Information plateau and redundancy in quantum Darwinism

1. Statement

Conventions. Logarithms are natural. The entropy of a density operator ρ is H(ρ) = −tr ρ ln ρ, and H_X is the entropy of the reduced state of a part X. The mutual information of a system S and a part F of its environment is

I(S:F) = H_S + H_F − H_SF.

The binary entropy is η(y) = −y ln y − (1 − y) ln(1 − y), with 0 ln 0 = 0.

Premises.

(P1) The system S has two orthonormal pointer states |0⟩ and |1⟩. It starts in the state √p |0⟩ + √q |1⟩, with p + q = 1 and 0 < p < 1. The entropy of the pointer probabilities is written H₀ = η(p).

(P2) The environment E consists of N identical units, each with a Hilbert space of finite dimension. It starts in the product state ρ^⊗N, uncorrelated with S.

(P3) Each unit undergoes the unitary U₀ if S is in |0⟩ and the unitary U₁ if S is in |1⟩. There is no other dynamics, so the whole evolution is

U = |0⟩⟨0| ⊗ U₀^⊗N + |1⟩⟨1| ⊗ U₁^⊗N.

The conditional states of a unit are ρ₀ = U₀ρU₀† and ρ₁ = U₁ρU₁†. The decoherence factor of a unit is γ = tr(U₀ρU₁†), and G = |γ|². For pure units, ρ = |e⟩⟨e|, the conditional states are the vectors |e₀⟩ = U₀|e⟩ and |e₁⟩ = U₁|e⟩. Then γ is their overlap g = ⟨e₁|e₀⟩, so G = |g|², and the evolution produces the pure branching state

|Ψ⟩ = √p |0⟩|e₀⟩^⊗N + √q |1⟩|e₁⟩^⊗N.   (1)

A fragment F is a set of m units, and F′ is the set of the remaining N − m. Since the units are identical, I(S:F) depends on the fragment through m alone and is written I(m). For an information deficit δ with 0 < δ < 1, let m_δ be the least m for which

I(m) ≥ (1 − δ) H_S.   (2)

The redundancy is R_δ = N/m_δ. Its integer part is the number of disjoint fragments that each satisfy (2). The sign ≃ means that the ratio of the two sides tends to 1 when first N → ∞ and then δ → 0, with p and the states of a unit held fixed.

Result A (sum rule). For any pure state of S and E, and so for the state (1),

I(S:F) + I(S:F′) = 2H_S.   (3)

Result B (plateau). For pure units with 0 < |g| < 1,

|I(m) − H_S| ≤ H₀ G^min(m, N−m).   (4)

The mutual information therefore stays at H_S, up to an exponentially small term, over all sizes for which both the fragment and its complement contain many times 1/ln(1/G) units.

Result C (redundancy for pure units). Under the same conditions

R_δ ≃ N ln(1/|g|²) / ln(1/δ).   (5)

Result D (redundancy for mixed units). Let ρ₀ and ρ₁ be different and have supports that are not orthogonal. Define their quantum Chernoff exponent as

ξ = −ln min tr(ρ₀^s ρ₁^(1−s)),   (6)

where the minimum is over 0 ≤ s ≤ 1 and the zeroth power of a state is the projector on its support. Then

R_δ ≃ Nξ / ln(1/δ).   (7)

For pure units ξ = ln(1/|g|²), and (7) becomes (5).

2. Proof of the sum rule

By the Schmidt decomposition, the two parts of a system in a pure state have reduced states with the same nonzero eigenvalues, and hence the same entropy. The division into SF and F′ gives H_SF = H_F′. The division into SF′ and F gives H_SF′ = H_F. Therefore

I(S:F) = H_S + H_F − H_F′,
I(S:F′) = H_S + H_F′ − H_F.

The sum of these two lines is (3). For the state (1) it reads I(m) + I(N − m) = 2H_S. Since I(0) = 0, the whole environment has I(N) = 2H_S, and for even N half of it has I(N/2) = H_S.

3. The entropy of two branches

For a complex number z with |z| ≤ 1 define the state of S

M(z) = p|0⟩⟨0| + q|1⟩⟨1| + √(pq) (z|0⟩⟨1| + z*|1⟩⟨0|).

With x = |z|², its trace is 1 and its determinant is pq(1 − x). Its eigenvalues are thus (1 ± r)/2, and its entropy is

h(x) = η((1 + r)/2),   r = √(1 − 4pq(1 − x)).   (8)

The same function gives the entropy of a mixture p|a⟩⟨a| + q|b⟩⟨b| of two unit vectors with |⟨a|b⟩|² = x. This mixture has at most two nonzero eigenvalues. Their sum is 1, and the sum of their squares is the trace of the squared mixture, p² + q² + 2pqx. Their product is then (1 − p² − q² − 2pqx)/2 = pq(1 − x), as for M(z).

At x = 0 one has r = |p − q| and h = H₀. At x = 1 one has r = 1 and h = 0. The shortfall

D(x) = H₀ − h(x)

therefore runs from D(0) = 0 to D(1) = H₀. The derivative of η((1 + r)/2) with respect to r is −artanh r, and dr/dx = 2pq/r. The chain rule gives

dD/dx = 2pq (artanh r)/r = 2pq (1 + r²/3 + r⁴/5 + …).   (9)

The right side is positive and grows with r, and r grows with x. Hence D is strictly increasing and convex. Because artanh(p − q) = ½ ln(p/q), its slope at x = 0 is

κ = pq ln(p/q)/(p − q),

with the limiting value κ = 1/2 at p = q. A convex function lies above its tangent at 0 and below its chord from 0 to 1, so

κx ≤ D(x) ≤ H₀x   for 0 ≤ x ≤ 1.   (10)

For p = q = 1/2 one has r² = x, and integrating (9) term by term gives

D(x) = Σ xⁿ/[2n(2n − 1)] = x/2 + x²/12 + x³/30 + …,   (11)

where n runs over the positive integers. The coefficients are positive and add up to D(1) = ln 2.

4. The mutual information of a fragment

This section holds for pure and for mixed units. By (P3), U is the product of two commuting unitaries, one acting on S and F and the other on S and F′. Apply the second one first and trace over F′. The diagonal elements of the state of S are unchanged. Each unit of F′ multiplies the coefficient of |0⟩⟨1| by tr(U₀ρU₁†) = γ. The state of SF at this stage is

M(γ^(N−m)) ⊗ ρ^⊗m.

The remaining unitary acts within SF, so it commutes with the trace over F′ and leaves the entropy of SF unchanged. Entropy is additive over tensor products, and (8) gives

H_SF = h(G^(N−m)) + mH(ρ),   (12)

where G⁰ = 1. The case m = 0 is the entropy of the system,

H_S = h(G^N) = H₀ − D(G^N).   (13)

By (10), H_S lies between H₀(1 − G^N) and H₀.

The trace of the final state of SF over S removes the terms containing |0⟩⟨1| and |1⟩⟨0| and leaves

ρ_F = p ρ₀^⊗m + q ρ₁^⊗m.

Both conditional states of F are unitary images of ρ^⊗m and have the entropy mH(ρ). The Holevo quantity of this ensemble, which is the entropy of the mixture minus the mean entropy of its members, is therefore

χ_m = H(ρ_F) − mH(ρ).

The Holevo quantity of an ensemble lies between zero and the entropy of its probabilities. The missing information

Δ_m = H₀ − χ_m

thus lies between 0 and H₀. Subtracting (12) from H_F = χ_m + mH(ρ) gives I(m) − H_S = χ_m − h(G^(N−m)), that is,

I(m) − H_S = D(G^(N−m)) − Δ_m.   (14)

The first term on the right is set by the coherence that the complement leaves in SF. The second is set by the two conditional states of the fragment. At m = N the right side is H₀ − Δ_N ≥ 0, so (2) holds there and m_δ exists.

5. Proof of the plateau

For pure units H(ρ) = 0, and ρ_F is a mixture of two unit vectors with squared overlap G^m. By Section 3, χ_m = h(G^m) and Δ_m = D(G^m). Equation (14) becomes

I(m) − H_S = D(G^(N−m)) − D(G^m).   (15)

Both terms are nonnegative, so the modulus of their difference is at most the larger of them. By (10) the larger one is at most H₀ G^min(m, N−m). This proves (4).

As m grows, the first term of (15) rises and the second falls, so I(m) is increasing. At m_δ it is at least (1 − δ)H_S, and by the sum rule at N − m_δ it is at most (1 + δ)H_S. If m_δ ≤ N/2, it follows that

|I(m) − H_S| ≤ δH_S   for m_δ ≤ m ≤ N − m_δ.

This plateau covers the fraction 1 − 2/R_δ of the interval from 0 to N.

The figure compares the mutual information (15) with the plateau value H_S for three values of G, with N = 100 pure units, p = q = 1/2 and m treated as continuous. Each curve rises from 0 to 2H_S and is symmetric about the point m = N/2, I = H_S, as the sum rule requires. The smaller G is, the fewer units are needed to come close to H_S, and the wider is the plateau.

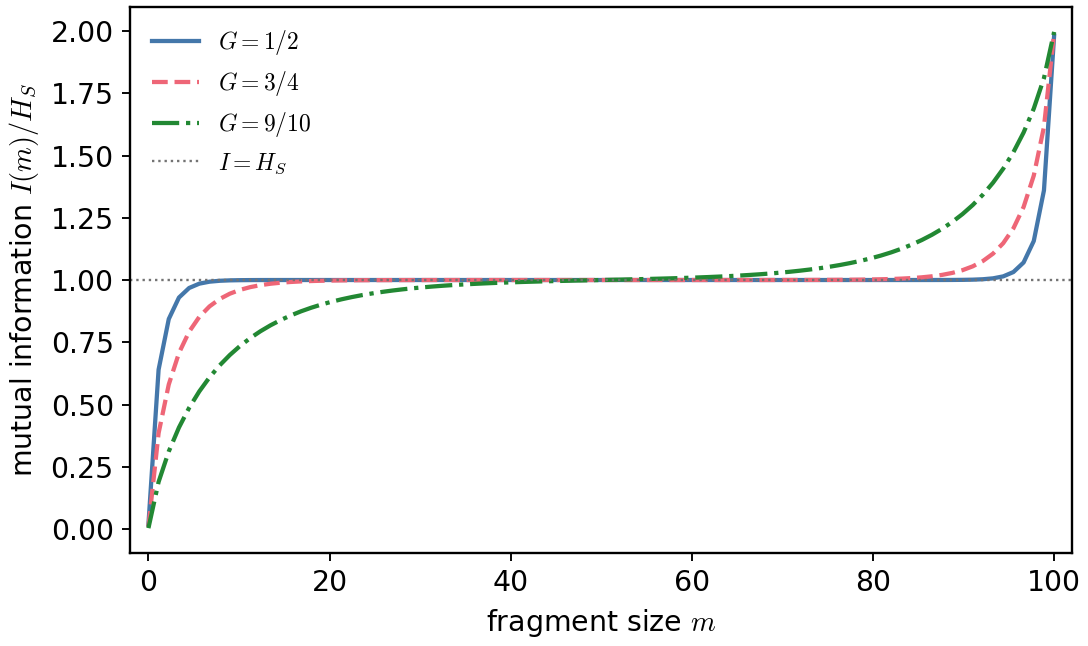

6. Proof of the redundancy law for pure units

For pure or mixed units, inserting (13) and (14) turns the criterion (2) into

Δ_m ≤ δH₀ + B,   B = D(G^(N−m)) − δD(G^N).   (16)

Since D is increasing and δ < 1, the term B is nonnegative. By (10) it is at most H₀G^(N−m).

Suppose that G < 1 and that Δ_m → 0 as m → ∞. Then there is a least m that satisfies

Δ_m ≤ δH₀.   (17)

This m satisfies (16) too, because B ≥ 0. Each of the finitely many smaller values of m violates (17) by a positive margin that does not depend on N, and B falls below each margin as N → ∞. For fixed δ and all sufficiently large N, m_δ is therefore the least solution of (17).

Pure units with 0 < |g| < 1 meet both suppositions, since Δ_m = D(G^m) ≤ H₀G^m. Let x_δ be the unique root of D(x) = δH₀. Then (17) says G^m ≤ x_δ, and

m_δ = ⌈ln(1/x_δ)/ln(1/G)⌉,

where ⌈ ⌉ denotes rounding up to an integer. The bounds (10), taken at x_δ, give δ ≤ x_δ ≤ δH₀/κ. Consequently

[ln(1/δ) − ln(H₀/κ)]/ln(1/G) ≤ m_δ < ln(1/δ)/ln(1/G) + 1.   (18)

Multiply (18) by ln(1/G)/ln(1/δ). Both outer members tend to 1 as δ → 0, so m_δ ≃ ln(1/δ)/ln(1/G). With R_δ = N/m_δ and G = |g|² this is (5).

The probabilities p and q enter (18) through the constant ln(H₀/κ), which drops out of the limit. The leading law is thus the same for all 0 < p < 1.

7. Proof of the redundancy law for mixed units

The first step is to check that G < 1 and that ξ is positive and finite. The number γ is the Hilbert–Schmidt inner product of U₁√ρ and U₀√ρ, which both have norm 1. By the Cauchy–Schwarz inequality |γ| ≤ 1, and equality requires the two operators to differ by a phase factor, which would give ρ₀ = ρ₁. Hence G < 1. The same inequality applied to √ρ₀ and √ρ₁ gives tr(√ρ₀ √ρ₁) < 1, so ξ > 0. For supports that are not orthogonal the trace in (6) is positive and continuous on 0 ≤ s ≤ 1, so ξ is finite.

The second step relates Δ_m to a discrimination problem. Let P_m be the least probability of error with which a measurement on F can decide between ρ₀^⊗m and ρ₁^⊗m, given the prior probabilities p and q. It is positive, since the supports are not orthogonal.

By Holevo's theorem, the mutual information between the pointer label and the outcome of the best measurement is at most χ_m. The conditional entropy of the label given the outcome is therefore at least Δ_m. By Fano's inequality for two alternatives, this conditional entropy is at most η(P_m). Thus Δ_m ≤ η(P_m).

For a lower bound consider the classical–quantum state

ω = p|0⟩⟨0| ⊗ ρ₀^⊗m + q|1⟩⟨1| ⊗ ρ₁^⊗m.

It is block diagonal and has the entropy H₀ + mH(ρ). The conditional entropy of the label given F is H(ω) − H(ρ_F) = H₀ − χ_m = Δ_m. The conditional von Neumann entropy is at least the conditional min-entropy. For a classical label the latter is minus the logarithm of the best probability of guessing the label (the theorem of König, Renner and Schaffner). Thus Δ_m ≥ −ln(1 − P_m) ≥ P_m.

Since −(1 − y) ln(1 − y) ≤ y, the two bounds combine to

P_m ≤ Δ_m ≤ P_m [1 + ln(1/P_m)].   (19)

The third step uses the quantum Chernoff theorem. For two states in finite dimension and fixed nonzero priors it states that −(ln P_m)/m → ξ as m → ∞. The bracket in (19) then grows linearly with m, and its logarithm divided by m tends to zero. Hence

−(ln Δ_m)/m → ξ.   (20)

In particular Δ_m → 0. By (14) and (10), |I(m) − H_S| is at most the larger of Δ_m and H₀G^(N−m), so mixed units also have a plateau at H_S. Both suppositions of Section 6 hold, and for large N the size m_δ is the least solution of (17).

The last step inverts (20). Choose any τ with 0 < τ < ξ. For all sufficiently large m,

exp[−(ξ + τ)m] ≤ Δ_m ≤ exp[−(ξ − τ)m].

Every Δ_m is positive by (19), so m_δ → ∞ as δ → 0, and these bounds apply to m_δ and to m_δ − 1 once δ is small. Condition (17) holds at m_δ and fails at m_δ − 1. With L = ln[1/(δH₀)] this gives

L/(ξ + τ) ≤ m_δ < L/(ξ − τ) + 1.

Now L/ln(1/δ) → 1 as δ → 0, and τ is arbitrarily small. Therefore m_δ ≃ ln(1/δ)/ξ, which proves (7).

For pure units each power of ρ₀ or ρ₁ is the projector itself. The trace in (6) then equals |g|² for every s, and ξ = ln(1/|g|²).

For mixed units G does not determine ξ. Take a two-level unit with ρ = diag(λ, 1 − λ) and 0 < λ < 1, and let U₀ and U₁ be the real plane rotations through θ/2 and −θ/2, with 0 < θ < π/2. Then γ = cos θ for every λ. The squared overlaps between eigenvectors of ρ₀ and ρ₁ are cos²θ for corresponding ones and sin²θ for the others, so

tr(ρ₀^s ρ₁^(1−s)) = cos²θ + [λ^s (1 − λ)^(1−s) + λ^(1−s) (1 − λ)^s] sin²θ.

The two terms in the bracket have the fixed product λ(1 − λ), so their sum is least when they are equal, at s = 1/2. Hence

ξ = −ln[cos²θ + 2√(λ(1 − λ)) sin²θ].

As λ → 1/2 the exponent ξ tends to zero, while the decoherence of S, which is set by G = cos²θ, is unchanged.

8. Numerical illustration: a grain in sunlight

The model. A silica grain of micron size is represented by a model scatterer of diameter 1 μm. It is held in an equal superposition, p = q = 1/2, of two positions a distance d = 1 μm apart, and it is lit for a time t = 1 μs. Sunlight is represented by a collimated beam of independent photons, perpendicular to the separation. The beam has a Planck spectrum at an assumed temperature T = 5800 K, an assumed irradiance J = 1000 W/m² and an assumed area A = 1 mm².

The grain is assumed to scatter elastically and isotropically, without absorption or recoil, and polarisation is left out of the model. Its cross section σ is assumed equal to its geometric cross section at every wave number, σ = 0.785 μm². A photon of the beam is then scattered with probability ε = σ/A = 7.85 × 10⁻⁷. All the numbers below belong to this model.

The units. Each photon of the beam is one unit. Its initial state is a mixture of incident modes |k, in⟩ over wave numbers k, with weights w_k. The wave numbers are grouped in finitely many bins, as (P2) requires, and averages ⟨ ⟩ over the weights are evaluated as integrals in the limit of fine bins. With the grain at position r_j, where j = 0 or 1, the scattering is taken to be

U_j |k, in⟩ = √(1 − ε) |k, in⟩ + √ε |k, out j⟩.

The outgoing state is orthogonal to the incident mode. Its amplitude in the direction of the unit vector n is exp(−ik n·r_j)/√(4π), and the incident phase is the same at both positions. With μ the cosine of the angle between n and r₀ − r₁, the overlap of the two outgoing states is

½ ∫ exp(−ikdμ) dμ = sin(kd)/(kd),

the integral running from −1 to 1. The conditional overlap at wave number k is therefore

g_k = 1 − εu_k,   u_k = 1 − sin(kd)/(kd),

and γ = 1 − ε⟨u⟩.

The exponent. Scattering conserves k, so ρ₀ and ρ₁ are block diagonal in k, each block being w_k times a pure state. The trace in (6) is Σ w_k g_k² for every s, and

ξ = −ln⟨g²⟩ = −ln(1 − 2ε⟨u⟩ + ε²⟨u²⟩).

The missing information. The state ρ_F is block diagonal in the list of the m wave numbers. Each block is an equal mixture of two pure states whose squared overlap X is the product of the m factors g_k². The entropy of ρ_F is the entropy of the block weights, which is mH(ρ), plus the mean of h(X). Hence Δ_m = ⟨D(X)⟩. The wave numbers are independent, so ⟨Xⁿ⟩ = ⟨g^(2n)⟩^m, and (11) gives

Δ_m = Σ exp(−mξ_n)/[2n(2n − 1)],   ξ_n = −ln⟨g^(2n)⟩,   (21)

with ξ₁ = ξ. Since 0 < g_k < 1, the ξ_n increase with n. The terms beyond the third therefore add up to less than exp(−mξ₄) ln 2.

The numbers. In the variable v = ħck/(k_B T), the Planck distribution of photon number has the density v²/[2ζ(3)(e^v − 1)], where ζ is the Riemann zeta function. The mean photon energy is π⁴k_B T/[30ζ(3)] = 1.35 eV. Dividing J by it gives the photon flux Φ = 4.62 × 10²¹ per m² per second. The environment has N = ΦAt = 4.62 × 10⁹ photons, of which Nε = 3630 are scattered on average.

The phase is kd = bv, with b = k_B T d/(ħc) = 2.53. Integration over the spectrum gives ⟨u⟩ = 0.937 and ⟨u²⟩ = 0.945, so that ξ = 1.47 × 10⁻⁶ and Nξ = 6800. To first order in ε one has Nξ = 2σΦt⟨u⟩, which does not contain the beam area.

The table gives m_δ from (17), with H₀ = ln 2 and the first three terms of (21). It compares R_δ = N/m_δ with the leading law (7).

δ ; m_δ ; R_δ ; Nξ/ln(1/δ) ; ratio of R_δ to the leading law
0.01 ; 2.91 × 10⁶ ; 1590 ; 1480 ; 1.076
10⁻⁴ ; 6.04 × 10⁶ ; 766 ; 739 ; 1.037
10⁻⁸ ; 1.23 × 10⁷ ; 376 ; 369 ; 1.018

In every row the omitted terms of (21) are less than the fraction 3.7 × 10⁻⁶ of δ ln 2. The term B, by which (16) differs from (17), is at most exp(−Λ) ln 2, where Λ = (N − m_δ) ln(1/G); the smallest Λ in the table is 6790. The ratio in the last column falls toward 1 as δ decreases, in agreement with (7).

At δ = 0.01 a fragment of m_δ photons contains on average 2.28 scattered ones. After 1 μs the light of the model divides into about 1600 disjoint fragments, each of which has a mutual information with the grain of at least 99 percent of H_S.